\section*{Cell-size error of Gaussian-correlated resist noise}

\subsection*{Statement}

Let $C(\mathbf r)$ be a random acid field in a resist. Its mean and its point variance $\sigma^2$ do not depend on position, and the correlation coefficient of two points a distance $r$ apart is
\begin{equation}
\rho(r)=\exp\!\left(-\frac{r^2}{4s^2}\right).
\label{eq:rho}
\end{equation}
A mesoscale model divides the resist into cubes of side $b$ and represents the field in each cube by its average $C_b$. The variance of this average is
\begin{equation}
\mathrm{Var}(C_b)=\sigma^2F^3,\qquad
F=\frac{2s\sqrt{\pi}}{b}\,\mathrm{erf}\!\left(\frac{b}{2s}\right)
-\frac{4s^2}{b^2}\left[1-\exp\!\left(-\frac{b^2}{4s^2}\right)\right].
\label{eq:main}
\end{equation}
The cell-size error is the fractional loss of variance, $L=1-F^3$. It obeys
\begin{equation}
L=\frac{b^2}{8s^2}+O\!\left(\frac{b^4}{s^4}\right)\quad (b/s\to0),
\qquad
L\le 1-\exp\!\left(-\frac{b^2}{8s^2}\right)\le\frac{b^2}{8s^2}\quad (b>0).
\label{eq:loss}
\end{equation}

Two conventions hold throughout. The length $s$ is the standard deviation, along one axis, of the Gaussian that smooths the noise; the correlation (\ref{eq:rho}) is wider than this Gaussian by a factor $\sqrt2$. The scaled cell size is $q=b/(2s)$, in terms of which
\begin{equation}
F=\frac{\sqrt{\pi}\,\mathrm{erf}(q)}{q}-\frac{1-e^{-q^2}}{q^2}.
\label{eq:Fq}
\end{equation}

The problems below derive the correlation from shot noise, prove the statement and apply it.

\subsection*{Problem 1: From shot noise to a Gaussian correlation}

Photon absorptions in a uniformly exposed resist form a Poisson process in space with density $n_a$. Each absorption independently produces one acid with probability $\phi$ and none otherwise. An acid generated at $\mathbf r_i$ contributes to the field the normalised Gaussian
\begin{equation}
g(\mathbf r-\mathbf r_i)=\frac{1}{(2\pi s^2)^{3/2}}
\exp\!\left(-\frac{|\mathbf r-\mathbf r_i|^2}{2s^2}\right).
\label{eq:kernel}
\end{equation}
The resist is treated as unbounded. Find the mean, the variance and the correlation coefficient of $C(\mathbf r)=\sum_i g(\mathbf r-\mathbf r_i)$.

\paragraph{Solution.}
Independent thinning of a Poisson process gives another Poisson process. The acids therefore have Poisson statistics with density $n=\phi n_a$, which contains both the photon noise and the chemical noise of acid generation.

Campbell's theorem for a Poisson process gives the mean $n\int g\,d^3r=n$ and the covariance
\begin{equation}
\mathrm{Cov}\bigl(C(\mathbf r_1),C(\mathbf r_2)\bigr)
=n\int g(\mathbf r_1-\mathbf r')\,g(\mathbf r_2-\mathbf r')\,d^3r'.
\label{eq:campbell}
\end{equation}
The kernel is a product of three one-dimensional Gaussians, so the integral is a product of three factors. For a separation $d$ along one axis, completing the square gives
\begin{equation}
x^2+(x-d)^2=2\left(x-\frac d2\right)^2+\frac{d^2}{2}.
\label{eq:square}
\end{equation}
The factor for that axis is then
\begin{equation}
\frac{e^{-d^2/(4s^2)}}{2\pi s^2}\int_{-\infty}^{\infty}
e^{-(x-d/2)^2/s^2}\,dx
=\frac{e^{-d^2/(4s^2)}}{2\sqrt{\pi}\,s}.
\label{eq:axis}
\end{equation}
Multiplying the three factors and adding the squared separations yields
\begin{equation}
\mathrm{Cov}=\sigma^2\exp\!\left(-\frac{r^2}{4s^2}\right),\qquad
\sigma^2=\frac{n}{8\pi^{3/2}s^3}.
\label{eq:sigma}
\end{equation}
Division by $\sigma^2$ gives (\ref{eq:rho}). The relative standard deviation at a point is
\begin{equation}
\frac{\sigma}{n}=\frac{1}{\sqrt{nV_c}},\qquad V_c=8\pi^{3/2}s^3,
\label{eq:relative}
\end{equation}
so the point noise equals the counting noise of a volume $V_c$.

\subsection*{Problem 2: Reduction of the cube average}

Show that the variance of the cube average is $\sigma^2F^3$, and write $F$ as a single integral.

\paragraph{Solution.}
The average is $C_b=b^{-3}\int_{\rm cube}C(\mathbf r)\,d^3r$. Its variance is the covariance averaged over all pairs of points in the cube:
\begin{equation}
\mathrm{Var}(C_b)=\frac{\sigma^2}{b^6}
\int_{\rm cube}\!\int_{\rm cube}
\exp\!\left(-\frac{|\mathbf r-\mathbf r'|^2}{4s^2}\right)d^3r\,d^3r'.
\label{eq:pairs}
\end{equation}
Take the axes along the cube edges. The exponential splits into one factor for each axis, and the domain splits in the same way. The three resulting integrals are equal, so the variance is $\sigma^2F^3$ with
\begin{equation}
F=\frac1{b^2}\int_0^b\!\int_0^b
\exp\!\left(-\frac{(x-y)^2}{4s^2}\right)dx\,dy.
\label{eq:double}
\end{equation}
The integrand depends on $u=|x-y|$. In the square of side $b$, the lines $x-y=u$ and $x-y=-u$ contribute equal areas, and the pairs with separation between $u$ and $u+du$ fill an area $2(b-u)\,du$. Hence
\begin{equation}
F=\frac2{b^2}\int_0^b(b-u)\,e^{-u^2/(4s^2)}\,du
=2\int_0^1(1-t)\,e^{-q^2t^2}\,dt,
\label{eq:single}
\end{equation}
where $u=bt$ in the last form.

For each $t$ between 0 and 1 the integrand falls as $q$ grows. At fixed $s$, a larger cell therefore has a smaller $F$ and a larger loss $L$.

\subsection*{Problem 3: The closed form}

Evaluate (\ref{eq:single}).

\paragraph{Solution.}
Separate the two terms in $b-u$. The definition of the error function gives
\begin{equation}
\int_0^b e^{-u^2/(4s^2)}\,du=s\sqrt\pi\,\mathrm{erf}\!\left(\frac b{2s}\right).
\label{eq:first}
\end{equation}
The second integrand is a derivative, since
$u\,e^{-u^2/(4s^2)}=-2s^2\,\frac{d}{du}e^{-u^2/(4s^2)}$, so
\begin{equation}
\int_0^b u\,e^{-u^2/(4s^2)}\,du
=2s^2\left[1-e^{-b^2/(4s^2)}\right].
\label{eq:second}
\end{equation}
The first integral enters $F$ with the factor $2/b$ and the second with the factor $-2/b^2$. Their sum is the $F$ of (\ref{eq:main}). Substituting $b=2sq$ gives (\ref{eq:Fq}).

\subsection*{Problem 4: Small cells and a bound for every cell}

Find the first two terms of $L$ for small $q$. Then prove the bound in (\ref{eq:loss}).

\paragraph{Solution.}
The power series of $e^{-q^2t^2}$ converges uniformly for $0\le t\le1$, so it may be integrated term by term. With
\begin{equation}
2\int_0^1(1-t)\,t^{2k}\,dt=\frac{1}{(k+1)(2k+1)},
\label{eq:moment}
\end{equation}
equation (\ref{eq:single}) becomes
\begin{equation}
F=\sum_{k=0}^{\infty}\frac{(-1)^kq^{2k}}{k!\,(k+1)(2k+1)}
=1-\frac{q^2}{6}+\frac{q^4}{30}-\cdots .
\label{eq:series}
\end{equation}
In the cube of this series, the coefficient of $q^2$ is $-3/6=-1/2$. The coefficient of $q^4$ is $3/30+3/36=11/60$. The loss is therefore
\begin{equation}
L=\frac{q^2}{2}-\frac{11q^4}{60}+O(q^6),
\label{eq:lossseries}
\end{equation}
and $q=b/(2s)$ turns the first term into $b^2/(8s^2)$. One axis alone contributes $b^2/(24s^2)$; the three axes together give the factor 3.

The standard deviation of the cell average is $\sigma\sqrt{1-L}$. Its fractional loss is $1-\sqrt{1-L}=L/2+O(L^2)$, which starts with $b^2/(16s^2)$.

For the bound, read (\ref{eq:pairs}) as an expectation over two independent points distributed uniformly in the cube: $F^3=\langle e^{-r^2/(4s^2)}\rangle$. Along one axis the mean square separation is
\begin{equation}
\frac1{b^2}\int_0^b\!\int_0^b(x-y)^2\,dx\,dy=\frac{b^2}{6},
\label{eq:meansquare}
\end{equation}
so $\langle r^2\rangle=b^2/2$ in three dimensions. The function $e^{-z}$ is convex, and Jensen's inequality gives
\begin{equation}
F^3\ge\exp\!\left(-\frac{\langle r^2\rangle}{4s^2}\right)
=\exp\!\left(-\frac{b^2}{8s^2}\right).
\label{eq:jensen}
\end{equation}
This is the first bound on $L$ in (\ref{eq:loss}). The second follows from $1-e^{-z}\le z$.

The exact loss, its exponential bound and the leading term merge for small cells and separate as the cell grows, with the exact loss lowest and the leading term highest. All three are plotted against $b/s$, the only parameter on which they depend.

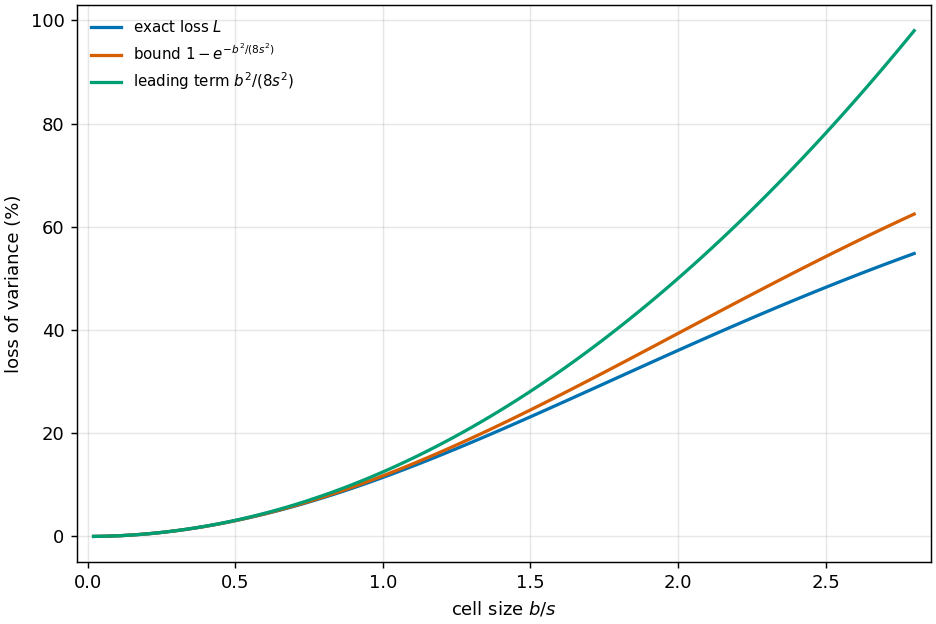

\subsection*{Problem 5: Large cells and the return of counting noise}

Find the limit of $F$ for $b\gg s$, and show that the variance of the cell average then agrees with Poisson counting.

\paragraph{Solution.}
For $q\to\infty$, $\mathrm{erf}(q)\to1$ and the second term of (\ref{eq:Fq}) falls as $1/q^2$. The leading behaviour is
\begin{equation}
F\to\frac{\sqrt\pi}{q}=\frac{2s\sqrt\pi}{b},\qquad
F^3\to\frac{8\pi^{3/2}s^3}{b^3}=\frac{V_c}{b^3}.
\label{eq:large}
\end{equation}
With $\sigma^2=n/V_c$ from Problem 1, the variance tends to
\begin{equation}
\mathrm{Var}(C_b)\to\frac n{V_c}\,\frac{V_c}{b^3}=\frac n{b^3}.
\label{eq:poisson}
\end{equation}
The amount of acid in the cell is $b^3C_b$. Its variance tends to $b^6\,n/b^3=nb^3$, which equals its mean, as Poisson counting requires. The smoothing length has dropped out.

\subsection*{Problem 6: Choosing and correcting a cell}

(a) Find a cell side that guarantees $L\le\varepsilon$ for a tolerance $0<\varepsilon<1$. (b) Find the factor by which the deviations $C_b-n$ must be multiplied to restore the point variance, and state its effect on the covariance between cells.

\paragraph{Solution.}
(a) By (\ref{eq:loss}) it suffices that $1-e^{-b^2/(8s^2)}\le\varepsilon$. Solving for $b$ gives
\begin{equation}
b\le s\sqrt{-8\ln(1-\varepsilon)}.
\label{eq:design}
\end{equation}

(b) The deviations have variance $\sigma^2F^3$. Multiplication by
\begin{equation}
\kappa=F^{-3/2}
\label{eq:kappa}
\end{equation}
changes this to $\kappa^2\sigma^2F^3=\sigma^2$. The covariance between any two cells is multiplied by the same $\kappa^2$, so their correlation coefficient is unchanged. The correction thus restores the amplitude of the noise and leaves the correlations between cell averages as they were.

\subsection*{Problem 7: A KrF resist on a mesoscale grid}

A model KrF resist is divided into cells of side $b=10$ nm, and its noise has $s=15$ nm. The assumed acid density is $n=0.05$ nm$^{-3}$. Find the loss of variance, the corrected noise amplitude, and a cell side that keeps the loss below $\varepsilon=0.01$. Compare the result with cells that hold independent, unsmoothed Poisson counts.

\paragraph{Solution.}
The scaled cell size is $q=0.333$. Equation (\ref{eq:main}) gives $F=0.98188$ and $F^3=0.9466$. The cell average therefore loses
\begin{equation}
L=5.34\,\%
\label{eq:result}
\end{equation}
of the point variance, and its standard deviation is too small by 2.70\%. These percentages depend on $b/s$ and do not involve the assumed density.

The table compares $L$ with the bound and with the leading term for this cell, for a cell of half the side and for one of twice the side.

\begin{center}
\begin{tabular}{cccc}
\hline
$b$ (nm) & $L$ (\%) & $1-e^{-b^2/(8s^2)}$ (\%) & $b^2/(8s^2)$ (\%)\\
\hline
5.0 & 1.37 & 1.38 & 1.39\\
10 & 5.34 & 5.40 & 5.56\\
20 & 19.0 & 19.9 & 22.2\\
\hline
\end{tabular}
\end{center}

In each row the loss lies below the bound, and the bound lies below the leading term, as Problem 4 requires.

The noise amplitude follows from the assumed density. The volume $V_c$ contains on average 7520 acids, so (\ref{eq:relative}) gives a relative standard deviation of 1.15\% at a point. The cell average has 1.12\%. Multiplying its deviations by $\kappa=1.028$ restores the point value.

For the tolerance $\varepsilon=0.01$, equation (\ref{eq:design}) allows a cell side up to 4.25 nm. At that side the loss from (\ref{eq:main}) is 0.998\%, which is within the tolerance.

An unsmoothed cell of side $b$ contains on average $nb^3=50$ acids. An independent Poisson count in it has a relative standard deviation $(nb^3)^{-1/2}$, or 14.1\%. This is 12.6 times the value for the smoothed field averaged over the same cell. In this model, leaving out the smoothing thus overstates the cell noise by that factor, while averaging the smoothed field over the cell understates the point noise by the factor $F^{3/2}=0.9730$.